Orbital mixing angle from octahedral bond lengths

Premises and conventions

A transition-metal ion sits at the origin. Six identical ligands sit on the Cartesian axes at ±d_x, ±d_y, ±d_z. The nuclei are clamped, so the electronic problem is that of the Born–Oppenheimer separation. One electron occupies the e_g doublet, and all other electrons form an inert core. The two basis orbitals share one radial function and have the real, orthonormal angular parts

u = |3z²−r²⟩ = N(3z² − r²)/r²,
v = |x²−y²⟩ = √3 N(x² − y²)/r², with N = √(5/(16π)).

Matrices refer to the order (u, v). The unit matrix is I, and σ_z = [[1, 0], [0, −1]], σ_x = [[0, 1], [1, 0]]. The mean bond length is d₀ = (d_x + d_y + d_z)/3. The deviations δ_i = d_i − d₀ sum to zero.

Problem 1. Distortion coordinates

Define the two e-type coordinates

Q₂ = d_x − d_y, Q₃ = (2d_z − d_x − d_y)/√3. (1)

Express the δ_i through them. Show that ρ² = Q₂² + Q₃² is the summed squared displacement of the six ligands from the regular octahedron of bond length d₀.

Solution. The mean d₀ cancels in (1). With δ_x + δ_y = −δ_z, the second definition gives Q₃ = √3 δ_z. The sum and the difference of δ_x and δ_y are then known:

δ_x = Q₂/2 − Q₃/(2√3),
δ_y = −Q₂/2 − Q₃/(2√3),
δ_z = Q₃/√3. (2)

Each axis carries two ligands, so the summed squared displacement is

2(δ_x² + δ_y² + δ_z²) = 2(Q₂²/2 + Q₃²/6 + Q₃²/3) = ρ².

The two coordinates thus have the same normalisation. Positive Q₃ stretches the octahedron along z. Positive Q₂ stretches it along x and compresses it along y.

Problem 2. The linear E × e coupling

Adopt a σ-antibonding model. A ligand at distance d on axis i raises the orbital w_i = |3i²−r²⟩ by ε(d) and leaves the orthogonal e_g orbital unshifted. The contributions of the ligands add, and ε decreases with d. Find the Hamiltonian, then linearise it in the δ_i.

Solution. The identity 3x² − r² = −(3z² − r²)/2 + 3(x² − y²)/2 and its partner with x and y exchanged give

w_x = −u/2 + (√3/2)v, w_y = −u/2 − (√3/2)v, w_z = u.

The projectors P_i = |w_i⟩⟨w_i| follow:

2P_x = I − σ_z/2 − (√3/2)σ_x,
2P_y = I − σ_z/2 + (√3/2)σ_x,
2P_z = I + σ_z.

With ε_i = ε(d_i), the Hamiltonian H = 2(ε_x P_x + ε_y P_y + ε_z P_z) becomes

H = (ε_x + ε_y + ε_z)I − ½[(ε_x + ε_y − 2ε_z)σ_z + √3(ε_x − ε_y)σ_x]. (3)

Linear coupling means ε_i = ε₀ − κδ_i, with ε₀ = ε(d₀) and κ = −ε′(d₀) > 0. Then ε_x + ε_y − 2ε_z = √3 κQ₃ and ε_x − ε_y = −κQ₂, so

H = 3ε₀I − g(Q₃σ_z − Q₂σ_x), g = (√3/2)κ > 0. (4)

The relative minus sign follows from the phase chosen for v and the sign chosen for Q₂.

Problem 3. Adiabatic states

Diagonalise (4). Add an elastic energy Kρ²/2 with K > 0 and find the minima of the lower surface at fixed d₀.

Solution. For ρ > 0 introduce a polar angle θ by

Q₃ = ρ cos θ, Q₂ = −ρ sin θ. (5)

Then H = 3ε₀I − gρM, where M = σ_z cos θ + σ_x sin θ. The angle-difference formulas give

cos θ cos(θ/2) + sin θ sin(θ/2) = cos(θ/2),
sin θ cos(θ/2) − cos θ sin(θ/2) = sin(θ/2).

So (cos(θ/2), sin(θ/2)) is an eigenvector of M with eigenvalue +1. M is traceless and symmetric, so the orthogonal vector has eigenvalue −1. The states and their energies are

ψ₋ = cos(θ/2) u + sin(θ/2) v, energy 3ε₀ − gρ,
ψ₊ = −sin(θ/2) u + cos(θ/2) v, energy 3ε₀ + gρ. (6)

In the ground state the electron occupies ψ₋. The splitting 2gρ vanishes linearly at ρ = 0, which is a conical intersection. One circuit around it, θ → θ + 2π, reverses the sign of ψ₋.

The elastic term is proportional to I and leaves the eigenvectors unchanged. Measured from 3ε₀, the surfaces are E± = Kρ²/2 ± gρ. The lower one has its minimum at ρ = g/K, with depth ½g²/K, for every θ. The energy of this isolated octahedron therefore selects no angle. Given bond lengths do select one, through (5).

Problem 4. The angle from three bond lengths

Let the bonds be long, medium and short: l ≥ m ≥ s with l > s. Put m along z. Find θ, its range, and the orbital in the cases m = s, m = (l + s)/2 and m = l.

Solution. First take l along y and s along x. Equation (1) gives Q₂ = −(l − s) and Q₃ = (2·m − l − s)/√3. By (5),

sin θ = (l − s)/ρ, cos θ = (2·m − l − s)/(√3 ρ),
ρ² = (l − s)² + (2·m − l − s)²/3. (7)

Exchanging the x and y bonds reverses Q₂ and keeps Q₃, so θ → −θ. Both orientations obey

|tan θ| = |Q₂/Q₃| = √3(l − s)/|2·m − l − s|. (8)

The coupling constant has dropped out. Its sign still matters, since it decides which of the states (6) is the lower. The premises are clamped nuclei, one electron in an isolated e_g doublet, linear coupling with g > 0, and ρ > 0.

Equation (8) leaves the quadrant open, and (7) fixes it. For l along y, sin θ > 0, so 0 < θ < π. With t = (m − s)/(l − s), which runs from 0 to 1,

cot θ = (2t − 1)/√3.

Hence θ falls monotonically from 2π/3 to π/3 as m grows from s to l.

• m = s, elongation along y: θ = 2π/3 = 120°. The orbital is u/2 + (√3/2)v = −w_y, that is |3y²−r²⟩ up to sign.

• m = (l + s)/2, pure Q₂: Q₃ = 0 and θ = π/2 = 90°. The orbital is (u + v)/√2.

• m = l, compression along x: θ = π/3 = 60°. The orbital is (√3/2)u + v/2 = √3 N(z² − y²)/r², that is |z²−y²⟩.

For l along x and m = s the angle is −2π/3, and the orbital is |3x²−r²⟩ up to sign.

Problem 5. Where the electron points

Show that the density of ψ₋ on the three axes, at fixed r, is ordered like the bond lengths.

Solution. On its own axis w_i has the value 2N, while the orthogonal e_g orbital vanishes there. The angular density on axis i is thus 4N²n_i, with n_i = ⟨ψ₋|P_i|ψ₋⟩. In ψ₋ the expectation values are ⟨σ_z⟩ = cos θ and ⟨σ_x⟩ = sin θ. The projectors of Problem 2 give

n_x = [1 + cos(θ + 2π/3)]/2,
n_y = [1 + cos(θ − 2π/3)]/2,
n_z = [1 + cos θ]/2.

Inserting (5) in (2) produces the same three cosines:

δ_x = (ρ/√3) cos(θ + 2π/3),
δ_y = (ρ/√3) cos(θ − 2π/3),
δ_z = (ρ/√3) cos θ.

Therefore

n_i = 1/2 + √3 δ_i/(2ρ). (9)

The density is largest along the longest bond, where the antibonding shift is smallest. The n_i sum to 3/2, because P_x + P_y + P_z = (3/2)I.

Problem 6. Sensitivity of the angle

(a) The three lengths carry independent errors, each with standard deviation η. Find the standard deviation of θ to first order in η.

(b) Find θ without linearising ε(d). Which of the three special angles of Problem 4 survive?

Solution. (a) By (1), Q₂ has variance 2η², and Q₃ has variance (4 + 1 + 1)η²/3 = 2η². Their covariance is (−1 + 1)η²/√3 = 0. From (5), dθ = (Q₂ dQ₃ − Q₃ dQ₂)/ρ². The standard deviation is

Δθ = √2 η/ρ. (10)

At fixed η it grows as the distortion approaches the conical intersection.

(b) The traceless part of (3) is again a negative multiple of the matrix M. The lower state keeps the form (6), now with

cos θ = (ε_x + ε_y − 2ε_z)/D, sin θ = √3(ε_x − ε_y)/D,
D² = (ε_x + ε_y − 2ε_z)² + 3(ε_x − ε_y)². (11)

Here D > 0. Take l along y, so that ε_x > ε_y. For m = s, ε_z = ε_x gives cos θ = −1/2. For m = l, ε_z = ε_y gives cos θ = 1/2. The angles 2π/3 and π/3 thus hold for any decreasing ε(d).

For pure Q₂, D cos θ = ε(l) + ε(s) − 2ε((l + s)/2). This is positive for strictly convex ε, and then θ < π/2. The value π/2 rests on the linear coupling.

Problem 7. A model of KCrF₃

Model KCrF₃ as a perovskite of corner-sharing CrF₆ octahedra with straight Cr–F–Cr links and high-spin chromium. Let long and short bonds alternate in the xy plane, with the medium bonds along z. Assume the lengths l = 2.30 Å, m = 2.00 Å and s = 1.95 Å, with an assumed uncertainty η = 0.01 Å each. Assume also ε(d) = ε₀(d₀/d)^p with ε₀ = 0.6 eV and p = 5. All results below belong to this model.

(a) Find the occupied orbitals and their arrangement for linear coupling.

(b) Find the axial weights and the splitting for linear coupling.

(c) Compare the uncertainty of θ with the shift caused by the full power law.

Solution. (a) The formal charges K⁺ and F⁻ leave Cr²⁺, which is 3d⁴. High spin means t₂g³e_g¹. With the t₂g electrons assigned to the core, the one-electron treatment applies.

Each in-plane fluorine lies at distance l from one chromium and at distance s from the next. The plane therefore divides like a chessboard into A sites, with l along y, and B sites, with l along x. On an A site, (1) gives

Q₂ = −0.350 Å, Q₃ = −0.144 Å, ρ = 0.379 Å.

Equation (8) gives |tan θ| = 2.42. Since m < (l + s)/2, the cosine in (7) is negative, and

θ_A = 112.4°, θ_B = −θ_A.

The occupied orbitals are

ψ_A = 0.556 |3z²−r²⟩ + 0.831 |x²−y²⟩,
ψ_B = 0.556 |3z²−r²⟩ − 0.831 |x²−y²⟩.

The Cr–Cr distances are a = l + s = 4.25 Å in the plane and c = 2·m = 4 Å along z. In these terms Q₃ = (c − a)/√3. For linear coupling, (5) then makes c < a equivalent to θ_A > π/2, and hence to a larger weight of |x²−y²⟩ than of |3z²−r²⟩.

(b) With d₀ = 2.083 Å, equation (9) gives on an A site

n_x = 0.195, n_y = 0.996, n_z = 0.309.

On a B site n_x and n_y are exchanged. The power law gives κ = pε₀/d₀, so g = 1.25 eV/Å. The splitting is 2gρ = 0.944 eV on both sites.

(c) Equation (10) gives Δθ = 2.1°. Equation (11) with the full power law gives θ_A = 108.4°, independent of ε₀. This lies 4.0° below the linear result, a shift larger than Δθ.

The plot below shows θ_A for both couplings as m runs from s = 1.95 Å to l = 2.30 Å, with these two lengths and p = 5 held fixed. The curves meet at 120° for m = s and at 60° for m = l, the two angles that hold for any decreasing ε(d). In between the power law gives the smaller angle, so it reaches π/2 before the midpoint m = (l + s)/2, where the linear result does.

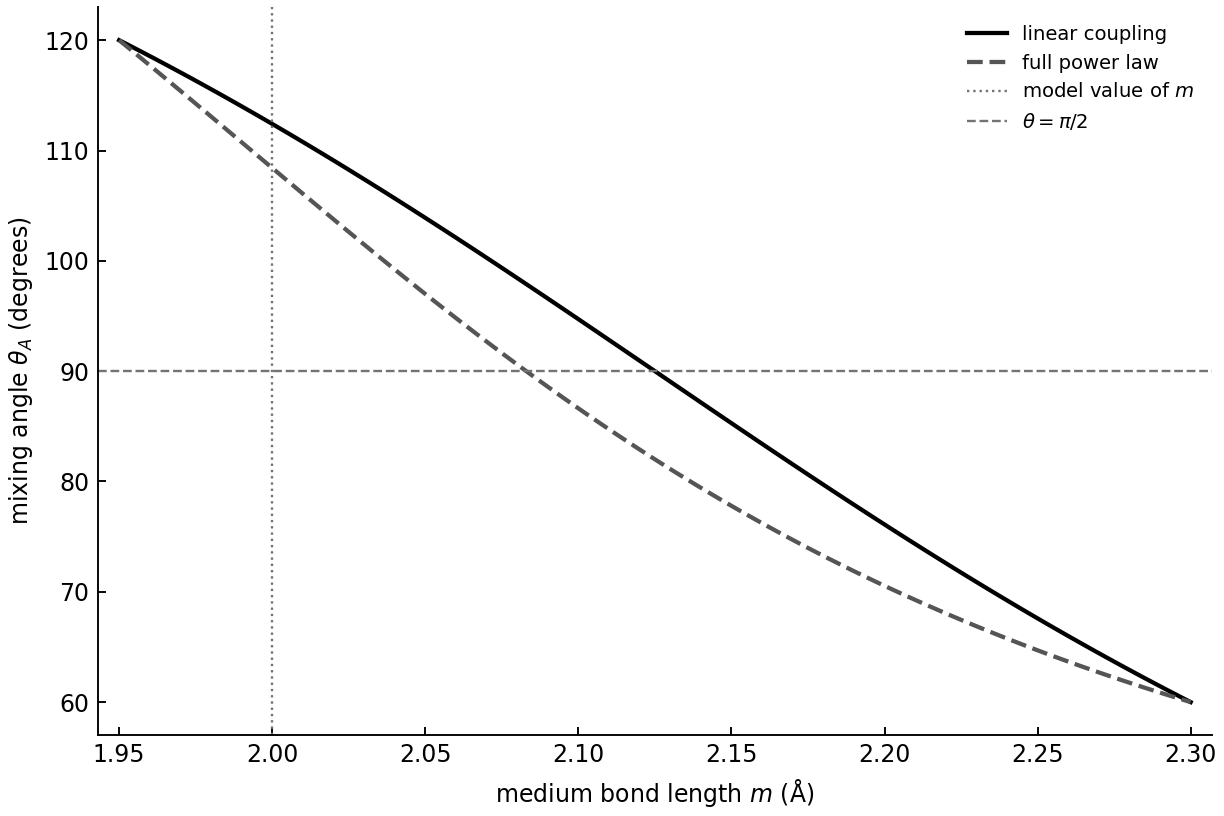

Both values lie between the pure-Q₂ angle π/2 and the elongation angle 2π/3. The weight of the orbital directed along the long bond is 0.996 for linear coupling and 0.990 for the power law. In either case the alternating bonds of the model impose an alternating orbital order: mainly |3y²−r²⟩ on the A sites and mainly |3x²−r²⟩ on the B sites.